\section*{Basal-to-threading dislocation conversion: how the energy gain responds}

A basal-plane dislocation that enters an off-cut epilayer from the substrate can continue in its basal plane, or it can turn into a threading edge dislocation along the $c$ axis. We compare the energies of these two end states for a model of a 6H-SiC layer, and then predict how their difference responds when one condition is changed.

\subsection*{The question}

A 6H-SiC epilayer grows on a substrate cut $\theta=3.5^\circ$ off the basal plane, toward $[11\bar{2}0]$. A basal dislocation runs down the off-cut direction, with its Burgers vector parallel to its line. Let $\Delta W$ be the energy released per unit layer thickness when this dislocation is replaced by one along the $c$ axis. Predict the sign and size of the change in $\Delta W$ when each of the following changes is made alone.
\begin{enumerate}
\item The off-cut angle is halved, or doubled.
\item The Burgers vector lies at $60^\circ$ to the basal line, along another $\langle 11\bar{2}0\rangle$ direction.
\item The basal line swings by $30^\circ$ within its plane, with the Burgers vector fixed.
\item An additional core energy raises the line energy of the threading dislocation by 50\%.
\item The threading line follows the surface normal instead of the $c$ axis.
\item The outer cut-off radius of the strain field shrinks by a factor of 10.
\end{enumerate}
Does any of these changes make conversion unfavourable?

\subsection*{Premises and the criterion}

We take each dislocation to be a straight line crossing a layer with flat, parallel faces. Its line energy $E$, the energy per unit length of line, is independent of depth. The layer carries no applied or misfit stress. The bend at the conversion point and the end of the line at the surface add no energy that grows with thickness. We call conversion favourable when the converted state has the lower energy per unit thickness.

Put the $z$ axis along $c$ and the $x$ axis in the basal plane, pointing down the off-cut direction. The outward surface normal is then $\mathbf{n}=(\sin\theta,0,\cos\theta)$, with $0<\theta<\pi/2$. Angles in formulas are in radians. A line with unit tangent $\mathbf{t}$ gains the height $\mathbf{t}\cdot\mathbf{n}$ per unit length, so it needs the length $h/(\mathbf{t}\cdot\mathbf{n})$ to cross a layer of thickness $h$. Its energy per unit thickness is
\begin{equation}
W=\frac{E}{\mathbf{t}\cdot\mathbf{n}} .
\label{eq:W}
\end{equation}
The basal line has $\mathbf{t}=(1,0,0)$ and line energy $E_B$, which gives $W_B=E_B/\sin\theta$. The threading line has $\mathbf{t}=(0,0,1)$ and line energy $E_T$, which gives $W_T=E_T/\cos\theta$. Conversion therefore releases
\begin{equation}
\Delta W=\frac{E_B}{\sin\theta}-\frac{E_T}{\cos\theta}=W_B\,(1-q),
\qquad
q=\frac{W_T}{W_B}=\frac{E_T}{E_B}\tan\theta .
\label{eq:dW}
\end{equation}
It is favourable when $q<1$, that is, when
\begin{equation}
E_T\tan\theta<E_B .
\label{eq:crit}
\end{equation}
The ratio $q$ is the cost of the threading route as a fraction of the cost of the basal route.

\subsection*{Line energies of the model}

We model the crystal as an isotropic, linear elastic solid with shear modulus $\mu$ and Poisson ratio $\nu$, where $0<\nu<1/2$. A Burgers vector of length $b$ at an angle $\beta$ to the line has a screw component $b\cos\beta$ and an edge component $b\sin\beta$. On the slip plane, at a distance $r$ from the line, these components produce the shear stresses $\mu b\cos\beta/(2\pi r)$ and $\mu b\sin\beta/[2\pi(1-\nu)r]$. The line energy is half of each stress times its own displacement, summed and integrated from a core radius $r_0$ to an outer cut-off radius $R$:
\begin{equation}
E(\beta)=E_0\,(1+k\sin^2\beta),
\qquad
E_0=\frac{\mu b^2}{4\pi}\ln\frac{R}{r_0},
\qquad
k=\frac{\nu}{1-\nu}.
\label{eq:E}
\end{equation}
The core energy is included through the choice of $r_0$, and both dislocations are given the same $r_0$ and $R$.

The Burgers vector is conserved along a dislocation, so conversion leaves it in the basal plane. The basal line of the question is a screw, with $E_B=E_0$. The threading line is perpendicular to the Burgers vector and is a pure edge, with $E_T=E_0(1+k)=E_0/(1-\nu)$.

We assume the round values $\mu=200$~GPa, $\nu=0.2$, $b=0.3$~nm, $r_0=0.3$~nm and $R=1000$~nm. All energies and ratios that follow belong to this model and are not measured properties of 6H-SiC.

The line energies are $E_B=72.5$~eV/nm and $E_T=90.7$~eV/nm, so the threading line costs more per unit length. It is much shorter, however: each nanometre of layer contains 16.4~nm of basal line or 1.002~nm of threading line. Per unit thickness, $W_B=1188$~eV/nm and $W_T=90.8$~eV/nm. The reference state thus has
\begin{equation}
\Delta W=1097\ \mathrm{eV/nm},
\qquad
q=0.0765 .
\label{eq:ref}
\end{equation}
Conversion is favourable because it shortens the line.

\subsection*{A rule for the response}

Let a change multiply $W_B$ by $f_B$ and $W_T$ by $f_T$, and mark the new values with primes. Then $\Delta W'=W_B(f_B-qf_T)$. The fractional response $\delta$ and the new cost ratio are
\begin{equation}
\delta=\frac{\Delta W'}{\Delta W}-1=\frac{(f_B-1)-q\,(f_T-1)}{1-q},
\qquad
q'=q\,\frac{f_T}{f_B}.
\label{eq:resp}
\end{equation}
Here $q$ is less than a tenth, and for a first estimate we replace the denominator by 1. A fractional change in the basal term then passes into $\Delta W$ one to one. A fractional change in the threading term is reversed in sign and reduced by the factor $q$. The full calculation restores the factor $1/(1-q)=1.08$.

\subsection*{1. The off-cut angle is halved or doubled}

\textbf{Reasoning.} A smaller off-cut makes the basal plane shallower, so the basal line must run farther to reach the surface. At small angles its length varies as $1/\theta$, while the threading length stays close to the layer thickness. Halving the angle should about double the release. Doubling the angle should about halve it.

\textbf{Calculation.} Differentiating Eq.~\eqref{eq:dW} at fixed line energies gives
\begin{equation}
\frac{d\,\Delta W}{d\theta}
=-\frac{E_B\cos\theta}{\sin^2\theta}-\frac{E_T\sin\theta}{\cos^2\theta}
=-\Delta W\,\frac{\cot\theta+q\tan\theta}{1-q}.
\label{eq:slope}
\end{equation}
Both terms in the middle expression are negative, so the release falls with angle throughout $0<\theta<\pi/2$.

Halving gives $f_B=2\cos(\theta/2)$ and $f_T=\cos\theta/\cos(\theta/2)$, and the release rises by 108\%. Doubling gives $f_B=1/(2\cos\theta)$ and $f_T=\cos\theta/\cos2\theta$, and the release falls by 54.1\%. Both responses exceed the estimates in size, because the subtracted term $W_T$ hardly changes while $W_B$ is rescaled. Equation~\eqref{eq:slope} also converts an off-cut tolerance into an energy tolerance: to first order, an extra $0.1^\circ$ lowers $\Delta W$ by 3.1\%.

\subsection*{2. The Burgers vector is inclined to the basal line}

\textbf{Reasoning.} Neither line changes its length. The threading line remains a pure edge, since the new Burgers vector is also perpendicular to $c$. The basal line acquires an edge component, which costs more than a screw component of the same length. The release should rise by about the fractional increase in $E_B$, which is $k\sin^2\beta=3k/4$, or 19\%.

\textbf{Calculation.} Equation~\eqref{eq:E} gives $E_B'=86.1$~eV/nm. With $f_B=1+3k/4$ and $f_T=1$,
\begin{equation}
\delta=\frac{3k}{4(1-q)},
\label{eq:mixed}
\end{equation}
a rise of 20.3\%. In this model the mixed dislocation has more to gain from conversion than the screw dislocation on the same path.

\subsection*{3. The basal line swings within its plane}

\textbf{Reasoning.} The off-cut direction is the steepest path through the layer within the basal plane. Swinging the line by an angle $\varphi$ lengthens it by a fraction of about $\varphi^2/2$. The line also turns away from its Burgers vector, which raises its line energy by a fraction of about $k\varphi^2$. The two effects add, and neither depends on the sense of the swing. The release should rise by about $(1/2+k)\varphi^2$, or 21\%.

\textbf{Calculation.} Now $\mathbf{t}=(\cos\varphi,\sin\varphi,0)$, so $\mathbf{t}\cdot\mathbf{n}=\sin\theta\cos\varphi$ and $\beta=\varphi$. Equations~\eqref{eq:W} and \eqref{eq:E} give
\begin{equation}
f_B=\frac{1+k\sin^2\varphi}{\cos\varphi},
\qquad f_T=1 .
\label{eq:swing}
\end{equation}
The length grows by the factor 1.15 and the line energy by the factor 1.06, so length is the larger contribution. The release rises by 24.6\%. Since $f_B>1$ for $0<|\varphi|<\pi/2$, the line running straight down the off-cut is the cheapest basal route for this Burgers vector. If conversion is favourable for that route, it is favourable for every other straight basal route with the same Burgers vector.

\subsection*{4. The threading line becomes more costly}

\textbf{Reasoning.} A more costly final state reduces the release. The extra cost is paid along the short line, however, and so enters with the weight $q$. Raising $E_T$ by the fraction $g$ should lower the release by about $qg$, or 3.8\% for $g=50\%$.

\textbf{Calculation.} With $f_B=1$ and $f_T=1+g$,
\begin{equation}
\delta=-\frac{qg}{1-q},
\label{eq:core}
\end{equation}
a fall of 4.14\%. The same fractional increase applied to $E_B$ would raise the release by 54.1\%. By Eq.~\eqref{eq:resp}, a given fractional error in $E_B$ affects $\Delta W$ more than the same fractional error in $E_T$, by the factor $1/q=13.1$.

\subsection*{5. The threading line follows the surface normal}

\textbf{Reasoning.} The normal is the shortest path across the layer, and taking it saves a fraction of about $\theta^2/2$ of the threading length. The tilt also gives the line a small screw component, which lowers its line energy by a fraction of about $\nu\theta^2$. Both savings increase the release. They are of second order in the angle and carry the weight $q$, so we expect a rise of about $q(1/2+\nu)\theta^2$, or 0.020\%.

\textbf{Calculation.} With $\mathbf{t}=\mathbf{n}$ we have $\mathbf{t}\cdot\mathbf{n}=1$ and $\cos\beta=\sin\theta$. The line energy becomes $E_0(1+k\cos^2\theta)=E_T(1-\nu\sin^2\theta)$, so
\begin{equation}
f_B=1,
\qquad
f_T=\cos\theta\,(1-\nu\sin^2\theta).
\label{eq:normal}
\end{equation}
The release rises by 0.24~eV/nm, or 0.022\%. This is the smallest response of the set.

\subsection*{6. The outer cut-off radius shrinks}

\textbf{Reasoning.} The logarithm in Eq.~\eqref{eq:E} assigns the same energy to each decade of radius between $r_0$ and $R$. The reference state spans 3.52 decades. Removing one of them takes the same share, 28.4\%, from both line energies. The release should fall by that share, with the cost ratio unchanged.

\textbf{Calculation.} For the new radius $R'=100$~nm,
\begin{equation}
f_B=f_T=f=\frac{\ln(R'/r_0)}{\ln(R/r_0)}=0.716 .
\label{eq:cutoff}
\end{equation}
Equation~\eqref{eq:resp} reduces to $\delta=f-1$ and $q'=q$, which confirms the fall of 28.4\%. The same argument applies to $\mu$ and $b$. They enter both line energies through the common factor $E_0$, so they set the size of $\Delta W$ and leave its sign unchanged.

\subsection*{The responses compared}

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Estimated $\delta$ (\%) & Calculated $\delta$ (\%) & $\Delta W'$ (eV/nm) & $q'$ \\
\hline
Off-cut halved & $+100$ & $+108$ & 2284 & 0.0382 \\
Off-cut doubled & $-50$ & $-54.1$ & 503.7 & 0.153 \\
Burgers vector inclined & $+19$ & $+20.3$ & 1320 & 0.0644 \\
Basal line swung & $+21$ & $+24.6$ & 1367 & 0.0623 \\
$E_T$ raised & $-3.8$ & $-4.14$ & 1052 & 0.115 \\
Threading along normal & $+0.020$ & $+0.022$ & 1097 & 0.0763 \\
Cut-off reduced & $-28.4$ & $-28.4$ & 785.7 & 0.0765 \\
\hline
\end{tabular}
\end{center}

The two changes of off-cut angle give the largest responses. Every entry has $q'<1$, so none of the changes makes conversion unfavourable. Doubling the off-cut comes closest, with $q'=0.153$.

\subsection*{What would reverse the sign}

By Eq.~\eqref{eq:crit}, the release vanishes at the critical angle
\begin{equation}
\theta_c=\arctan\frac{E_B}{E_T}.
\label{eq:thc}
\end{equation}
For the screw dislocation $E_B/E_T=1-\nu$, which gives $\theta_c=38.7^\circ$. For the mixed dislocation of the second change $E_B/E_T=1-\nu/4$, which gives $\theta_c=43.5^\circ$. If the off-cut is instead held at $3.5^\circ$, the ratio $E_T/E_B$ must exceed $\cot\theta=16.3$ to reverse the sign, against its reference value of 1.25.

Equation~\eqref{eq:E} limits that ratio. With common cut-off radii, a basal line of any character has $E_B\ge E_0$, while the line along $c$ has $E_T=E_0/(1-\nu)$. For any swing $|\varphi|<\pi/2$ and any $0<\nu<1/2$,
\begin{equation}
q=\frac{E_T}{E_B}\tan\theta\cos\varphi\le\frac{\tan\theta}{1-\nu}<2\tan\theta .
\label{eq:bound}
\end{equation}
At the off-cut of the question this bound is 0.122. Within the isotropic model with common cut-off radii, conversion is therefore favourable at every off-cut up to $\arctan(1/2)=26.6^\circ$, whatever values are assumed for $\mu$, $b$, $r_0$ and $R>r_0$.

The cost ratio $q$ is plotted against the off-cut angle for the screw and the mixed dislocation, both with $\nu=0.2$ and $\varphi=0$, together with the bound $2\tan\theta$. Conversion is favourable below the line $q=1$, which the bound reaches at $26.6^\circ$, the screw dislocation at $38.7^\circ$ and the mixed dislocation at $43.5^\circ$. At the off-cut of $3.5^\circ$, all three curves lie far below that line.

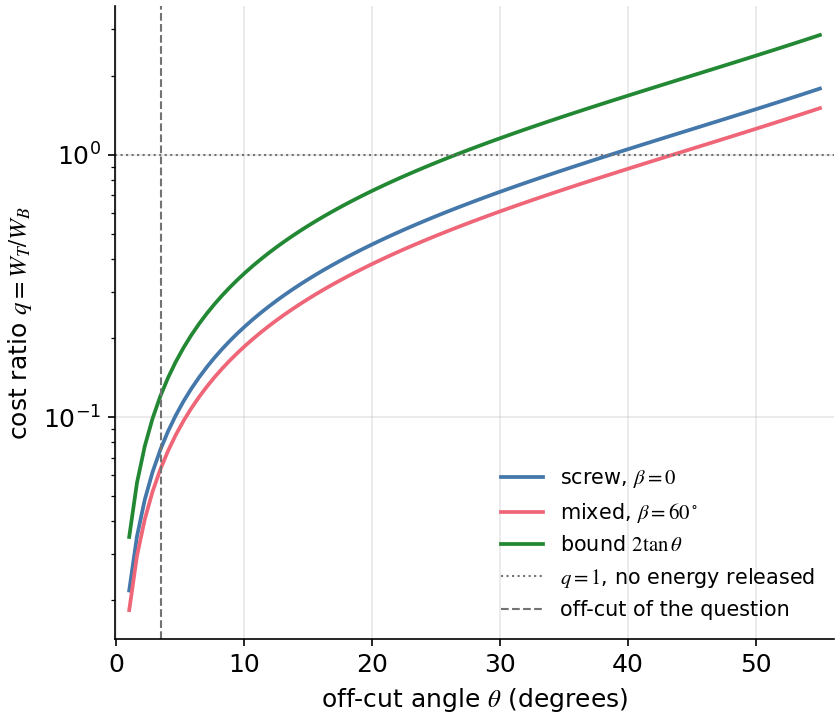

